Hydrogen inhibition of germanium growth: inferring the parameters from growth rates

A germanium film grows from germane at 350 °C in hydrogen. Hydrogen atoms occupy surface sites that germane needs, so the growth rate contains information about the hydrogen coverage. The task is to obtain that coverage, the adsorption constant behind it and the rate constant for germane from growth rates at several hydrogen pressures.

1. The rate law

Let p be the partial pressure of H2 and p_G that of GeH4, both taken at the surface. A fraction θ of the sites holds a hydrogen atom and a fraction φ is free. The premises are these:

(a) Occupied and free sites are distributed at random, and all sites are equivalent.
(b) Germane adsorbs on a pair of free sites. Its fragments decompose fast enough that their coverage can be left out, so θ + φ = 1.
(c) Each adsorbed germane molecule leaves its Ge atom in the film. The number of surface sites stays constant during growth.
(d) Hydrogen adsorbs on two free sites and leaves by recombination of two adsorbed atoms.

Per site and unit time, H2 adsorbs k_a p φ² times, H2 desorbs k_d θ² times, and germane adsorbs k_G p_G φ² times. One germane molecule brings four hydrogen atoms. In the steady state the balance of hydrogen atoms is

2 k_d θ² = 2 k_a p φ² + 4 k_G p_G φ².

Division by 2 k_d φ² gives

(θ/φ)² = K p + L p_G, with K = k_a/k_d and L = 2 k_G/k_d.

The fifth premise is dissociative equilibrium with the carrier gas:

(e) L p_G is small compared with K p.

Then θ/φ = √(K p), and θ + φ = 1 yields

φ = 1/(1 + √(K p)), θ = √(K p)/(1 + √(K p)).

The growth rate g, a thickness per time, is proportional to k_G p_G φ². With the volume per Ge atom and the site density absorbed in the constant C,

g = C p_G/(1 + √(K p))².

The reaction order in hydrogen is the logarithmic slope at fixed p_G:

n = ∂ ln g/∂ ln p = −√(K p)/(1 + √(K p)) = −θ.

The order therefore lies between 0 and −1, and its magnitude is the hydrogen coverage. The square on the free-site fraction supplies a factor 2, and the square root from dissociation supplies a factor 1/2; the two cancel.

2. The readings

The following growth rates were made for this exercise and rounded as data are. The temperature is 350 °C and the germane pressure is 0.02 Torr throughout the table. The run at p_r = 10 Torr is the reference run.

Run | p (Torr) | g (nm/s)
1 | 2.5 | 0.324
2 | 5.0 | 0.238
3 | 10.0 | 0.160
4 | 20.0 | 0.102
5 | 40.0 | 0.0630

Each rate has an independent relative standard error r = 0.02, rounding included. The pressures are taken as free of error at first. A sixth run repeats the reference run with the germane pressure raised to 0.200 Torr and gives 1.58 nm/s, with the same relative error.

Problem. Find K, C and the reaction order at p_r, with their standard errors. Decide whether the data admit a law with one free site in place of two, and test premise (e).

3. One free site or two

If germane needed one free site, the rate would be proportional to φ and the order would be −θ/2, which lies between 0 and −1/2. A rise of the pressure by a factor X could then reduce the rate by less than √X. Between runs 1 and 5, X = 16, so the one-site law demands a rate ratio below 4. For two sites the bound is X itself.

The measured ratio is g₁/g₅ = 5.14. The logarithm of a ratio of two independent rates has standard error √2 r. The logarithm of the measured ratio exceeds ln 4 by 8.89 such errors. The one-site law, with the same dissociative equilibrium, is rejected; the two-site bound is respected.

4. A first estimate from two runs

Write s = √(K p_r) and x_i = p_i/p_r, so that √(K p_i) = s√x_i. The square root of the ratio of two rates removes C:

ρ = √(g₁/g₅) = (1 + s√x₅)/(1 + s√x₁).

Solving for s gives

s = (ρ − 1)/(√x₅ − ρ√x₁).

The end runs yield s = 1.46, hence K = s²/p_r = 0.214 Torr⁻¹. This estimate uses two of the five rates.

5. The fit to all five runs

Equal relative errors in g are, to first order, equal absolute errors in ln g. The least-squares sum is therefore formed with logarithms. Define

z_i = ln g_i + 2 ln(1 + s√x_i).

If the law held without error, every z_i would equal ln(C p_G). For given s, the best value of ln(C p_G) is the mean z̄, and there remains

S(s) = Σ (z_i − z̄)².

Since ∂z_i/∂ ln K = θ_i, the condition for a minimum is

Σ (θ_i − θ̄) z_i = 0,

where θ_i = s√x_i/(1 + s√x_i) and θ̄ is the mean of the five coverages. This is one equation in one unknown. Its numerical solution is s = 1.487, which is also the minimum of S found by a direct search between s = 1/2 and s = 4. It follows that

K = s²/p_r = 0.221 Torr⁻¹,
C = exp(z̄)/p_G = 49.5 nm/(s Torr).

The coverages and the residuals z_i − z̄, which are the relative deviations of the readings from the fitted law to first order, are:

Run | θ_i | residual (%)
1 | 0.426 | -0.58
2 | 0.513 | 1.11
3 | 0.598 | -0.10
4 | 0.678 | -0.87
5 | 0.748 | 0.43

Five readings and two fitted parameters leave three degrees of freedom. The sum S/r² is 0.627, below its expectation of 3, so the scatter gives no reason to reject the law.

The ratio g₁/g of the measured rate in run 1 to the rate at hydrogen pressure p is plotted for 350 °C and a germane pressure of 0.02 Torr, with the fitted two-site law and the one-site limit √(p/p₁). The readings follow the fitted law, and those at the two highest pressures lie above the limit, which no one-site law can exceed for p above p₁.

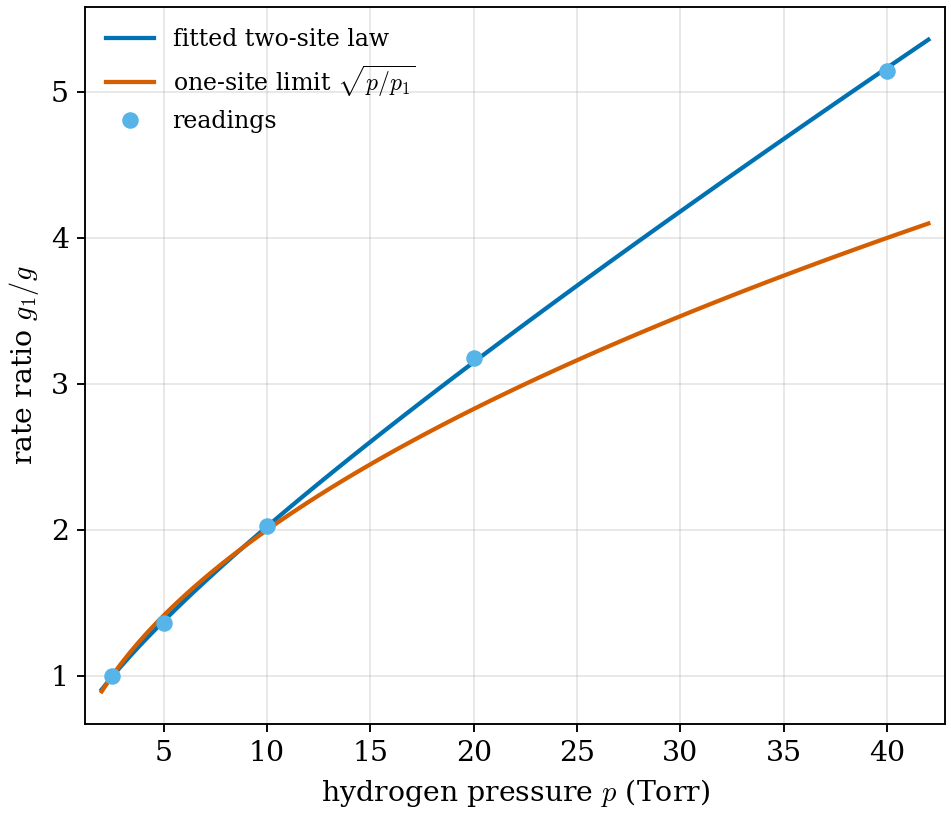

6. How errors in the rates carry through

Let δ_i be the error in ln g_i. Near the solution the model responds as

δ ln g_i = δ ln C − θ_i δ ln K.

This is a straight line in the variable θ_i, with slope −δ ln K. Linear regression gives

δ ln K = −Σ (θ_i − θ̄) δ_i/Q, with Q = Σ (θ_i − θ̄)².

This expression is first order in the errors and neglects products of residuals with errors. The δ_i are independent with standard deviation r. Adding the squares of their coefficients yields

σ(ln K) = r/√Q.

The spread of the coverages thus controls the error in K. Here √Q = 0.256, so a relative error of 0.02 in each rate becomes a relative error of 0.0781 in K.

The intercept of the same regression gives

σ(ln C) = r √(1/N + θ̄²/Q), N = 5,

which equals 0.0471. The covariance of ln C and ln K is r² θ̄/Q, and their correlation coefficient is

θ̄/√(Σ θ_i²/N) = 0.982.

An overestimate of K is thus accompanied by an overestimate of C, and the two errors compensate in the rate. The predicted ln g at coverage θ has the standard error

r √(1/N + (θ − θ̄)²/Q).

At the reference pressure this is 0.00895, smaller than the error of a single reading. At θ = 0 it becomes σ(ln C), because C p_G is the rate extrapolated to zero hydrogen pressure under premise (e).

For two runs, Q = (θ₅ − θ₁)²/2 and σ(ln K) = √2 r/|θ₅ − θ₁|. With the fitted coverages, the end runs alone would give 0.0879. The three inner runs reduce this to the value found above.

The formula also shows which experiments fail to determine K. If K p_i is much smaller than 1 in every run, all θ_i approach 0. If it is much larger than 1 in every run, all θ_i approach 1. In both limits Q tends to zero and σ(ln K) grows without bound. In the second limit the law becomes g = C p_G/(K p), and the rates determine the quotient C/K but not its two parts.

7. The reaction order and its error

At the reference pressure the coverage is θ_r = s/(1 + s). Since dθ/d ln K = θ(1 − θ)/2,

σ(n) = σ(θ_r) = θ_r(1 − θ_r) σ(ln K)/2.

The order is n = −0.598 with standard error 0.00939.

A check that uses less of the model comes from runs 2 and 4, whose pressures lie a factor 2 below and above p_r. Their logarithmic slope is

ln(g₄/g₂)/ln 4 = −0.611,

with standard error √2 r/ln 4 = 0.0204. The fitted law gives −0.597 for the same slope. The difference is smaller than the standard error.

8. Errors common to all runs

A common factor λ in all measured rates adds ln λ to every z_i. The condition Σ (θ_i − θ̄) z_i = 0 does not change, because Σ (θ_i − θ̄) = 0. Such an error multiplies C by λ and leaves K and n as they are. An error in a constant germane pressure likewise enters C alone.

A common factor μ in all hydrogen pressures leaves the ratios x_i, and hence s and the coverages, unchanged. It divides the inferred K by μ. The reaction order at the reference run is unaffected.

9. The test of equilibrium with the carrier gas

Premise (e) leaves out the hydrogen that germane itself delivers. Its relative contribution in the reference run is

ε = L p_G/(K p_r).

With this contribution kept, the rate is

g_i = C p_G/(1 + s√(x_i + ε))².

Raise the germane pressure by a factor m at p = p_r. To first order in ε, the ratio of the new rate g′ to the old rate g₃ obeys

ln(g′/g₃) = ln m − (m − 1) θ_r ε.

A rate strictly proportional to p_G means ε = 0. The sixth run, with m = 10, gives

ε = [ln m − ln(g′/g₃)]/[(m − 1) θ_r] = 0.00234.

With θ_r held at its fitted value, the standard error is √2 r/[(m − 1) θ_r] = 0.00526. The result is compatible with zero.

A nonzero ε would also shift the K obtained in section 5. It changes ln g_i by −θ_i ε/x_i. Inserting this for δ_i in the regression formula yields

δ ln K = B ε, B = Σ (θ_i − θ̄) θ_i/(x_i Q).

Here B = −4.64. The negative sign means that hydrogen from germane makes K appear too small: it inhibits growth most at low carrier pressure and so flattens the measured pressure dependence. The estimated shift of ln K is −0.0109, with standard error 0.0244. The sum of their magnitudes is below σ(ln K) = 0.0781. Premise (e) is therefore adequate at the precision of these data.

10. The adsorption free energy

The constant K also fixes a free energy. Under premise (a), the chemical potential of adsorbed hydrogen is μ_H° + k_B T ln[θ/(1 − θ)]. That of the gas, taken as ideal, is μ_g° + k_B T ln(p/p°), with p° = 1 bar. Equilibrium requires twice the first to equal the second. With ΔG° = 2μ_H° − μ_g°,

K p° = exp(−ΔG°/(k_B T)), ΔG° = −k_B T ln(K p°).

The result is ΔG° = −0.274 eV per H2 molecule. Its standard error from the growth rates is k_B T σ(ln K) = 4.19 meV. The logarithm turns a relative error in K into an absolute error in ΔG°.

11. Solution

K = 0.221 ± 0.017 Torr⁻¹
C = 49.5 ± 2.3 nm/(s Torr)
n at 10 Torr = −0.598 ± 0.0094

The uncertainties are one standard error, propagated from the stated relative standard error r = 0.02 of each rate. The values describe the model surface defined by premises (a) to (e) and the readings made for the exercise.